## Triangular lattice with nearest-neighbour springs

### Premises and conventions

Identical point masses $M$ occupy a triangular lattice of spacing $a$ and move in its plane. For a monolayer of molecules, $M$ is the molecular mass and the displacement $\mathbf u_i$ is that of the centre of mass of molecule $i$. The premises are:

1. The energy is a sum of pair energies $V(r)$ over nearest neighbours, where $r$ is the distance between centres. Molecular orientation does not enter.
2. The bonds are unstressed, $V'(a)=0$, and their stiffness is $k=V''(a)>0$.
3. Displacements are small, so the energy is kept to second order in them.
4. The substrate is rigid, keeps the centres in a plane and exerts no lateral force.

The three bond directions are

$$
\mathbf n_1=(1,0),\qquad
\mathbf n_2=\left(\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad
\mathbf n_3=\left(-\tfrac12,\tfrac{\sqrt3}{2}\right).
$$

The six neighbours of a site lie at $\pm a\mathbf n_i$. The primitive vectors $a\mathbf n_1$ and $a\mathbf n_2$ span a cell of area $A=\sqrt3a^2/2$, which contains one mass. Elastic moduli are two-dimensional: they are energies per area, and the mass density is $\rho=M/A$.

### Energy of a bond

Let a bond along $\mathbf n$ have relative displacement $\mathbf d$, with component $d_\perp$ perpendicular to $\mathbf n$. Its length is

$$
|a\mathbf n+\mathbf d|=a+\mathbf n\cdot\mathbf d+\frac{d_\perp^2}{2a}+\dots
$$

The last term shown is of second order. In the energy it is multiplied by $V'(a)=0$ at that order. Apart from a constant, the bond energy is therefore

$$
\tfrac12k(\mathbf n\cdot\mathbf d)^2 .
$$

### Equation of motion and dynamical matrix

Differentiating the total energy with respect to $\mathbf u_i$ gives

$$
M\ddot{\mathbf u}_i=k\sum_{\text{6 neighbours }j}\mathbf n_{ij}\,
\big[\mathbf n_{ij}\cdot(\mathbf u_j-\mathbf u_i)\big],
$$

where $\mathbf n_{ij}$ is the unit vector from site $i$ to site $j$. Insert the plane wave $\mathbf u_j=\mathbf e\,e^{i(\mathbf q\cdot\mathbf R_j-\omega t)}$. The neighbours at $+a\mathbf n_i$ and $-a\mathbf n_i$ share the same product $\mathbf n_i\mathbf n_i^{T}$, and their phase factors combine as

$$
2-e^{ia\mathbf q\cdot\mathbf n_i}-e^{-ia\mathbf q\cdot\mathbf n_i}
=4\sin^2\frac{a\mathbf q\cdot\mathbf n_i}{2}.
$$

The result is the eigenvalue problem $M\omega^2\mathbf e=C(\mathbf q)\mathbf e$ with

$$
C(\mathbf q)=4k\sum_{i=1}^{3}s_i\,\mathbf n_i\mathbf n_i^{T},
\qquad s_i=\sin^2\frac{a\,\mathbf q\cdot\mathbf n_i}{2}.
$$

In components,

$$
C_{xx}=k(4s_1+s_2+s_3),\qquad
C_{yy}=3k(s_2+s_3),\qquad
C_{xy}=\sqrt3\,k(s_2-s_3).
$$

### Both branches in closed form

The trace is $4kS$ with $S=s_1+s_2+s_3$. The determinant is

$$
\begin{aligned}
C_{xx}C_{yy}-C_{xy}^2
&=3k^2\left[(4s_1+s_2+s_3)(s_2+s_3)-(s_2-s_3)^2\right]\\
&=3k^2\left[4s_1(s_2+s_3)+4s_2s_3\right]=12k^2P,
\end{aligned}
$$

with $P=s_1s_2+s_2s_3+s_3s_1$. Solving the quadratic characteristic equation gives

$$
M\omega_\pm^2=2k\left(S\pm\sqrt{S^2-3P}\right).
$$

The radicand can be written as

$$
S^2-3P=\tfrac12\left[(s_1-s_2)^2+(s_2-s_3)^2+(s_3-s_1)^2\right].
$$

It is never negative, and the two branches meet exactly where $s_1=s_2=s_3$.

The lattice is stable within the premises. For a real vector $\mathbf v\ne0$,

$$
\mathbf v^{T}C\mathbf v=4k\sum_i s_i(\mathbf n_i\cdot\mathbf v)^2\ge0 .
$$

At most one $\mathbf n_i$ is perpendicular to $\mathbf v$, so this sum vanishes only if at least two of the $s_i$ vanish. Any two of the vectors $a\mathbf n_i$ generate the lattice, hence $\mathbf q$ is then a reciprocal-lattice vector. The only zero-frequency modes are uniform translations.

### Two sums over the bond directions

Let $\mathbf v$ make the angle $\varphi$ with $\mathbf n_1$. The bond angles are $\theta_i=0,\ \pi/3,\ 2\pi/3$. The identities

$$
\cos^2x=\tfrac12+\tfrac12\cos2x,\qquad
\cos^4x=\tfrac38+\tfrac12\cos2x+\tfrac18\cos4x
$$

are applied with $x=\varphi-\theta_i$. In the sums over $i$, the terms in $\cos2x$ and $\cos4x$ each have three phases spaced by $2\pi/3$, modulo $2\pi$, and cancel. Thus

$$
\sum_i(\mathbf n_i\cdot\mathbf v)^2=\tfrac32v^2,\qquad
\sum_i(\mathbf n_i\cdot\mathbf v)^4=\tfrac98v^4 .
$$

A fully symmetric tensor is determined by the polynomial it forms with a single vector $\mathbf v$. Therefore

$$
\sum_i n_{i\alpha}n_{i\beta}=\tfrac32\delta_{\alpha\beta},
$$

$$
\sum_i n_{i\alpha}n_{i\beta}n_{i\gamma}n_{i\delta}
=\tfrac38\left(\delta_{\alpha\beta}\delta_{\gamma\delta}
+\delta_{\alpha\gamma}\delta_{\beta\delta}
+\delta_{\alpha\delta}\delta_{\beta\gamma}\right).
$$

Contracting the second right-hand side with four copies of $\mathbf v$ gives $3\cdot\tfrac38v^4=\tfrac98v^4$, as required.

### Elastic moduli

Apply a uniform small displacement gradient. Its antisymmetric part does not contribute to $\mathbf n\cdot\mathbf d$, so a bond along $\mathbf n_i$ has $\mathbf n_i\cdot\mathbf d=a\,\mathbf n_i^{T}\varepsilon\,\mathbf n_i$, where $\varepsilon$ is the symmetric strain. Each site is a centre of inversion of the strained lattice, so the net force on it is zero and no further relaxation occurs.

There are three bonds per cell. With the fourth-rank sum, the energy per area is

$$
w=\frac{ka^2}{2A}\sum_i(\mathbf n_i^{T}\varepsilon\,\mathbf n_i)^2
=\frac{ka^2}{2A}\cdot\frac38\left[(\operatorname{tr}\varepsilon)^2+2\operatorname{tr}\varepsilon^2\right]
=\frac{\sqrt3\,k}{8}\left[(\operatorname{tr}\varepsilon)^2+2\operatorname{tr}\varepsilon^2\right].
$$

This depends on the strain only through rotational invariants, so the lattice is elastically isotropic. Comparison with the isotropic form $w=\tfrac12\lambda(\operatorname{tr}\varepsilon)^2+\mu\operatorname{tr}\varepsilon^2$ gives

$$
\boxed{\lambda=\mu=\frac{\sqrt3}{4}\,k}
$$

For uniaxial tension along $x$, the transverse stress vanishes:

$$
\lambda(\varepsilon_{xx}+\varepsilon_{yy})+2\mu\varepsilon_{yy}=0 .
$$

The two-dimensional Poisson ratio is therefore

$$
\nu=-\frac{\varepsilon_{yy}}{\varepsilon_{xx}}=\frac{\lambda}{\lambda+2\mu}=\frac13 .
$$

The corresponding Young modulus is

$$
E=\frac{\sigma_{xx}}{\varepsilon_{xx}}=\lambda(1-\nu)+2\mu=\frac83\mu=\frac{2k}{\sqrt3}.
$$

### Sound velocities

For $qa\to0$, $s_i\to a^2(\mathbf q\cdot\mathbf n_i)^2/4$. The fourth-rank sum then gives, to order $q^2$,

$$
C_{\alpha\beta}(\mathbf q)=ka^2\sum_i n_{i\alpha}n_{i\beta}(\mathbf q\cdot\mathbf n_i)^2
=\frac{3ka^2}{8}\left(q^2\delta_{\alpha\beta}+2q_\alpha q_\beta\right).
$$

A polarization perpendicular to $\mathbf q$ has eigenvalue $3ka^2q^2/8$. A polarization parallel to $\mathbf q$ has eigenvalue $9ka^2q^2/8$. Hence, for every direction of propagation,

$$
\boxed{c_T^2=\frac{3ka^2}{8M},\qquad c_L=\sqrt3\,c_T}
$$

The static moduli give the same velocities. In an isotropic two-dimensional medium $c_T^2=\mu/\rho$ and $c_L^2=(\lambda+2\mu)/\rho$. With $\rho=M/A$,

$$
\frac{\mu A}{M}=\frac{\sqrt3k}{4M}\cdot\frac{\sqrt3a^2}{2}=\frac{3ka^2}{8M},
$$

and $\lambda+2\mu=3\mu$ supplies the factor $\sqrt3$ between the velocities.

### Zone-boundary frequencies

The reciprocal vectors dual to $a\mathbf n_1$ and $a\mathbf n_2$ are

$$
\mathbf b_1=\frac{2\pi}{a}\left(1,-\frac1{\sqrt3}\right),\qquad
\mathbf b_2=\frac{2\pi}{a}\left(0,\frac2{\sqrt3}\right).
$$

**Point M**, the midpoint of a zone edge, is $\mathbf q_M=\mathbf b_2/2=(0,\,2\pi/(\sqrt3a))$. The phases $a\mathbf q\cdot\mathbf n_i$ are $0,\pi,\pi$, so $(s_1,s_2,s_3)=(0,1,1)$, $S=2$ and $P=1$. The closed form gives

$$
\boxed{M\omega^2=2k\quad\text{and}\quad 6k\qquad\text{at M}}
$$

Here $C_{xy}=0$, $C_{xx}=2k$ and $C_{yy}=6k$. Since $\mathbf q_M$ points along $y$, the lower mode is transverse and the upper one longitudinal.

**Point K**, a zone corner, is $\mathbf q_K=(2\mathbf b_1+\mathbf b_2)/3=(4\pi/(3a),\,0)$. The phases are $4\pi/3,\ 2\pi/3,\ -2\pi/3$, so each $s_i=3/4$. The radicand vanishes and $S=9/4$, which gives

$$
\boxed{M\omega^2=\frac{9k}{2}\quad\text{(double)}\qquad\text{at K}}
$$

The upper mode at M has the highest frequency of the whole spectrum. Since $s_i\le1$, the second-rank sum gives for any unit vector $\mathbf v$

$$
\mathbf v^{T}C(\mathbf q)\mathbf v\le4k\sum_i(\mathbf n_i\cdot\mathbf v)^2=6k,
$$

and this bound is attained at M.

### Illustration: a model CH₄ monolayer on graphite

The model layer is assumed to have $\sqrt3\times\sqrt3$ periodicity on the graphite surface, with one molecule per surface cell. Its spacing is then $a=\sqrt3\,a_g$. The compiled graphite lattice constant $a_g$ = 2.461 Å (300 K, listed by Wikipedia) gives $a$ = 4.26 Å. The molecular mass is $M$ = 16.04 amu. The spring constant is an assumed parameter, $k$ = 50 meV/Å². The four premises above, including the absence of a lateral substrate force, apply.

| Quantity | Formula | Model value |
|---|---|---|
| Lamé moduli $\lambda=\mu$ | $\sqrt3k/4$ | 21.7 meV/Å² |
| Transverse sound velocity | $a\sqrt{3k/(8M)}$ | 1430 m/s |
| Longitudinal sound velocity | $\sqrt3\,c_T$ | 2480 m/s |
| Lower phonon energy at M | $\hbar\sqrt{2k/M}$ | 5.10 meV |
| Upper phonon energy at M | $\hbar\sqrt{6k/M}$ | 8.84 meV |
| Double phonon energy at K | $\hbar\sqrt{9k/(2M)}$ | 7.66 meV |

The in-plane centre-of-mass phonons of this model thus extend from zero energy up to 8.84 meV.

The two branches start linearly from zero energy and cross at K, where the mode with displacement along $x$ is already falling while the one along $y$ climbs on to the top of the spectrum at M. Plotted are the phonon energies of the model layer for $\mathbf q=(q_x,0)$, with $k$ = 50 meV/Å², $M$ = 16.04 amu and unstressed bonds. This straight line runs from the zone centre through K to $q_x=2\pi/a$, a point equivalent to $\mathbf q_M$.

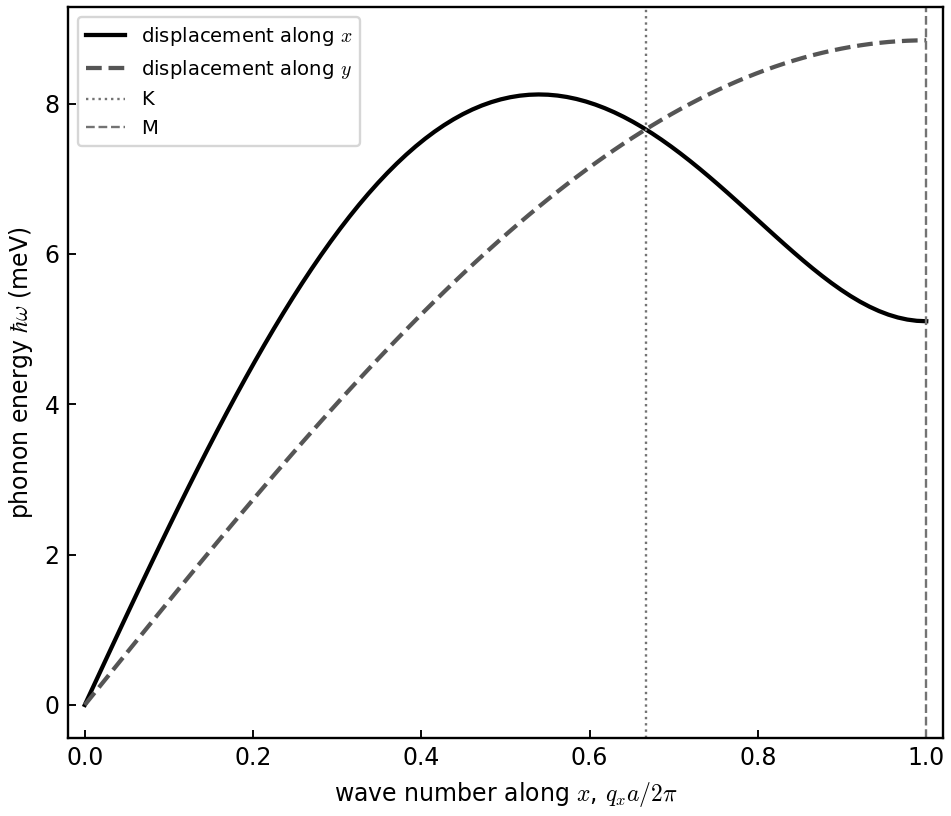

